# Reading an edge state's weight from its line shape

When a metal touches the end of a chain, a state at that end broadens into a resonance. The density of states on the end site shows how strong the contact is and how much of the state sits there. The curves below are for a model of independent electrons on a semi-infinite chain with fixed alternating bonds (hoppings of 2.15 and 2.85 eV). A wide-band metal touches site 1 only, with equal strength in all three cases.

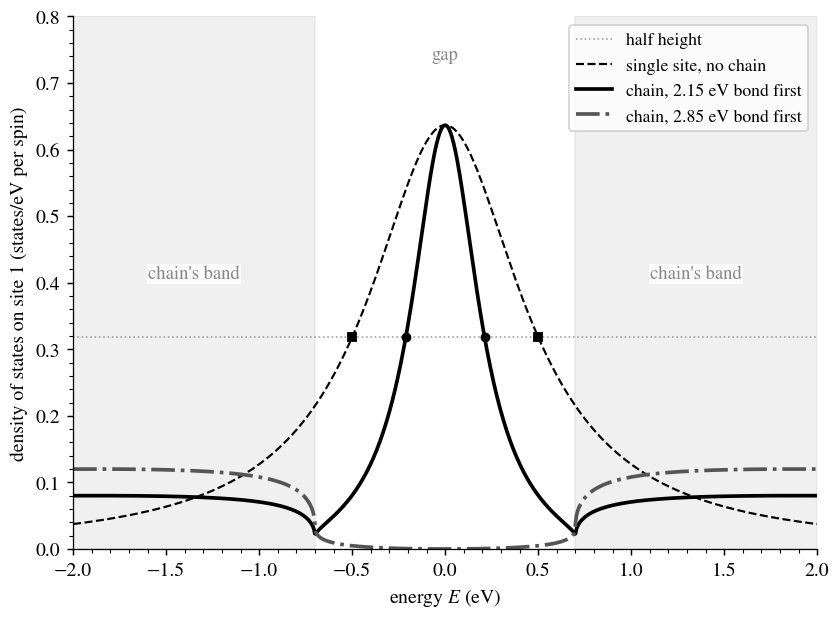

**1. Calibrate the contact with the dashed curve.** With no chain attached, the distance between the squares is the bare broadening, $\Gamma = 1.0$ eV.

**2. Add the chain: solid curve.** Divide the distance between the circles by that between the squares. The electron can escape only through site 1, so at weak contact ($\Gamma$ well below 5.7 eV, twice the stronger hopping) a state with weight $Z$ there has a width of about $Z\Gamma$. Your ratio is therefore an estimate of $Z$. Compare it with the isolated chain's edge state, for which $Z = 1-(2.15/2.85)^2 = 0.43$.

**3. Compare the summits.** The chain changes the width but leaves the height alone. A weight $Z$ spread over a width $Z\Gamma$ gives a height in which $Z$ cancels: $2/(\pi\Gamma)$.

**4. Swap the bonds: dash-dotted curve.** The bands and the gap stay where they were, yet the peak is gone. A gap alone doesn't make an edge state; here the weaker bond must come first. What remains inside the gap, towards its edges, is the tail of the metal's own states.

**5. Follow the weight into the shaded bands.** Each curve encloses one state per spin over all energies. Without a midgap peak to feed, the dash-dotted curve runs above the solid one there.

**Now use the solid curve alone.** Its height of about 0.64 states/eV gives $\Gamma \approx 2/(0.64\,\pi) \approx 1.0$ eV. That is well below 5.7 eV, so the width divided by $\Gamma$ gives $Z$. In this model, a single weak-contact peak on an absolute scale yields both the contact strength and the end-site weight.